GENERATOR COUNT NOISE IN A SMALL VOXEL
Margin comments on the Flory–Huggins variance

THE MODEL

Beside "a resist film with generator volume fraction φ"
The film is a model of a nonionic photoacid generator in poly(hydroxystyrene), with φ = 0.05. It is incompressible: every lattice site of volume v₀ belongs either to the generator or to the polymer, so the polymer fraction is 1−φ and one field φ(r) describes the composition. A generator molecule fills Nₐ sites, a chain fills Nₚ sites. The assumed values are Nₐ = 4, Nₚ = 40 and v₀ = 0.2 nm³. All numerical results below belong to this model.

Beside "the count n in a voxel"
The voxel is a sphere of radius R and volume V. The count is the generator volume inside it divided by the volume of one molecule:

n = (1/(Nₐv₀)) ∫_V φ(r) d³r.

A molecule cut by the surface therefore counts in part. The mean is n̄ = φV/(Nₐv₀). For R = 2 nm it is 2.09.

Beside "the free energy of mixing"
Per site and in units of k_BT, a uniform mixture has

f(φ) = (φ/Nₐ) ln φ + ((1−φ)/Nₚ) ln(1−φ) + χφ(1−φ).

This f contains no length, so it cannot say whether a voxel is large or small. A length enters when the contact term χφ² is given a range. Replace φ(r)² by φ(r) ∫K(|r−r′|)φ(r′) d³r′, with

K(r) = e^(−r/λ)/(4πλ²r).

K integrates to 1 over all space, so the uniform f is unchanged. Its Fourier transform is 1/(1+q²λ²). The assumed values are χ = 2.2 and λ = 1 nm. The two entropy terms stay local, which means that the internal form factors of generator and chain are set to one.

Beside "the fluctuations follow from the second derivative"
Let a weak field u(r), in units of k_BT per volume, add −∫uφ d³r to the energy. Two statements hold for the change in the mean composition:
(i) Linear response gives δ⟨φ(r)⟩ = ∫C(r−r′) δu(r′) d³r′, where C is the covariance of φ.
(ii) Minimising the free energy gives δu as the second functional derivative of the free energy applied to δ⟨φ⟩.
Hence C is the inverse of that second derivative. The premise is that the mean-field functional above stands for the equilibrium functional. In Fourier space

S(q) = v₀ / [1/(Nₐφ) + 1/(Nₚ(1−φ)) − 2χ/(1+q²λ²)],

where S(q) is the transform of C(r).

Beside "the mixture is homogeneous"
At the chosen χ the bracket at q = 0 is positive, so the uniform film resists small composition waves. It is nevertheless metastable. At the comparison fraction 0.9, f lies 1.14 below the tangent drawn at φ, so splitting off a little material of that composition would lower the free energy. All averages here are restricted to the homogeneous state.

THE ATTEMPT (WRONG)

This attempt leads to a wrong answer. It asks for the variance-to-mean ratio of n in the sphere of radius 2 nm.

W1. Var n = (Nₐv₀)⁻² ∫_V d³r ∫_V d³r′ C(r−r′).

W2. The inner integral equals S(0), so Var n = (Nₐv₀)⁻² V S(0).

W3. Division by n̄ = φV/(Nₐv₀) gives

B₀ = Var n/n̄ = 1 / [1 + Nₐφ/(Nₚ(1−φ)) − 2χNₐφ].

W4. The numbers give B₀ = 7.98, and a relative standard deviation √(B₀/n̄) = 1.95. (Wrong for this voxel.)

THE SYMPTOM

Beside "the ratio diverges at the spinodal"
Keep the voxel fixed and raise χ. The denominator of B₀ vanishes at

χ_s = [1 + Nₐφ/(Nₚ(1−φ))]/(2Nₐφ) = 2.513,

so W3 predicts an unbounded variance in a sphere of finite size. An incompressible voxel cannot deliver that. It holds at most M = V/(Nₐv₀) molecules, here 41.9, and at least none. Therefore n(M−n) ≥ 0 in every configuration. Averaging gives ⟨n²⟩ ≤ Mn̄, and subtracting n̄² gives

Var n ≤ n̄(M−n̄), or Var n/n̄ ≤ M(1−φ) = 39.8.

B₀ reaches this ceiling at χ = 2.450, which is below χ_s. Between these two values the attempt claims more variance than any distribution of n with this mean can have. At χ = 2.2 the ceiling is not yet broken, so the number in W4 looks harmless. The symptom appears when the formula is followed towards the spinodal.

THE FAULTY LINE

Beside W2, "the inner integral equals S(0)"
S(0) is the integral of C over all space. The inner integral in W1 runs over the voxel. The two agree when C has decayed within a distance much smaller than R, apart from a surface layer whose share of the volume vanishes as R grows. Here the correlation length, derived below, is ξ = 2.83 nm, larger than R. W2 therefore credits the voxel with correlations between its own material and material outside it.

W1 is sound, and so is the formula in W3 as the limit R/ξ → ∞. The fault is its use at R/ξ = 0.706.

THE MENDED DERIVATION

Beside "divide S(q) by its ideal value"
Set a = Nₐφ/(Nₚ(1−φ)) and b = 2χNₐφ. Then

S(q)/(Nₐv₀φ) = 1/[1 + a − b/(1+q²λ²)].

At q = 0 this is B₀ = 1/(1+a−b). For q → ∞ it tends to B_∞ = 1/(1+a), the value without attraction. Separating this constant gives

S(q)/(Nₐv₀φ) = B_∞ + (B₀−B_∞)/(1+q²ξ²), with ξ² = (1+a)λ²B₀.

To check the algebra, put both sides over the denominator 1+a−b+(1+a)q²λ². The part beyond B_∞ is b/(1+a) divided by that denominator on either side.

The split has a direct meaning. B_∞ is local counting noise, without any range. The second term is clustering, with range ξ. As χ approaches χ_s, B₀ and ξ² grow in proportion.

Beside "return to real space"
The constant transforms into a delta function, the second term into the same form as K with ξ in place of λ:

C(r)/(Nₐv₀φ) = B_∞ δ(r) + (B₀−B_∞) e^(−r/ξ)/(4πξ²r).

Beside "integrate over the sphere twice"
For a fixed separation r, the starting points that leave both ends in the sphere fill the overlap of the sphere with a copy shifted by r. This overlap consists of two equal caps. As a fraction of V it is

g(r) = 1 − 3r/(4R) + r³/(16R³) for r ≤ 2R, and zero beyond.

The delta function picks g(0) = 1, so local noise enters in full. The clustering term is multiplied by

H = ∫₀^(2R) 4πr² g(r) e^(−r/ξ)/(4πξ²r) dr.

With s = r/ξ and x = R/ξ this becomes

H(x) = ∫₀^(2x) s e^(−s) [1 − 3s/(4x) + s³/(16x³)] ds
= 1 − 3(1+x)e^(−x)(x cosh x − sinh x)/x³.

The mended result is

Var n/n̄ = B_∞ + (B₀−B_∞) H(R/ξ).

Beside "H is a correction factor"
The exponential kernel is positive and integrates to 1 over all space, while g lies between 0 and 1 and falls below 1 for r > 0. Hence 0 < H < 1. For χ > 0, B₀ exceeds B_∞, so using B₀ for a finite voxel overstates the variance.

Beside "a voxel much larger than ξ"
For x ≫ 1, e^(−x) cosh x and e^(−x) sinh x both tend to 1/2, and H → 1 − 3/(2x). The ratio then tends to B₀, which recovers W3 in its proper place. The approach goes as 1/R, the surface-to-volume ratio. In the present model, the ratio reaches nine tenths of B₀ at R = 37.0 nm, or 13.1 correlation lengths. A voxel a little wider than ξ is thus not yet in the large-voxel limit.

R, the voxel radius, is varied in the plot of Var n/n̄, with φ = 0.05, χ = 2.2, λ = 1 nm, Nₐ = 4 and Nₚ = 40 held fixed. The mended ratio climbs from the local noise B_∞ in small voxels towards B₀ in large ones. At R = ξ it is still far below B₀, the value that the attempt assigns to every radius.

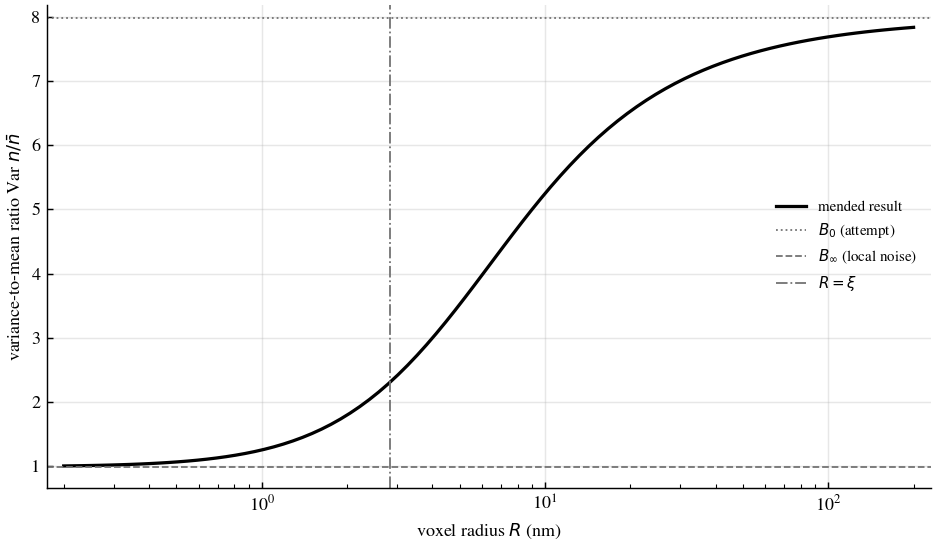

Beside "a fixed voxel at the spinodal"
For x ≪ 1, set e^(−s) = 1 in the integral. The leading term is H = 2x²/5. Since x² = R²/[(1+a)λ²B₀], the growing B₀ cancels from the product B₀H. As χ → χ_s at fixed R,

Var n/n̄ → [1 + 2R²/(5λ²)]/(1+a) = 2.59.

This is finite and below the ceiling of 39.8, so the symptom is cured. The divergence belongs to the order of limits in which R grows first and χ approaches χ_s afterwards.

THE SIZE OF THE ERROR

Beside "the numbers for the model film"
The inputs are φ = 0.05, χ = 2.2, R = 2 nm and the assumed sizes and range stated above.

Local noise: B_∞ = 0.995
Zero-wavevector ratio: B₀ = 7.98
Clustering factor: H = 0.115
Mended ratio: Var n/n̄ = 1.80
Mended relative standard deviation: 0.927

The attempt overstates the variance by a factor of 4.44 and the standard deviation by the square root of that, 2.11. The mean count is the same in both calculations, so the whole error comes from W2.

Beside "noise enhanced by clustering"
The enhancement itself survives the correction. Relative to the noise without attraction, B_∞, the variance in this voxel is raised by a factor of 1.81. The attempt would have put that factor at 8.03.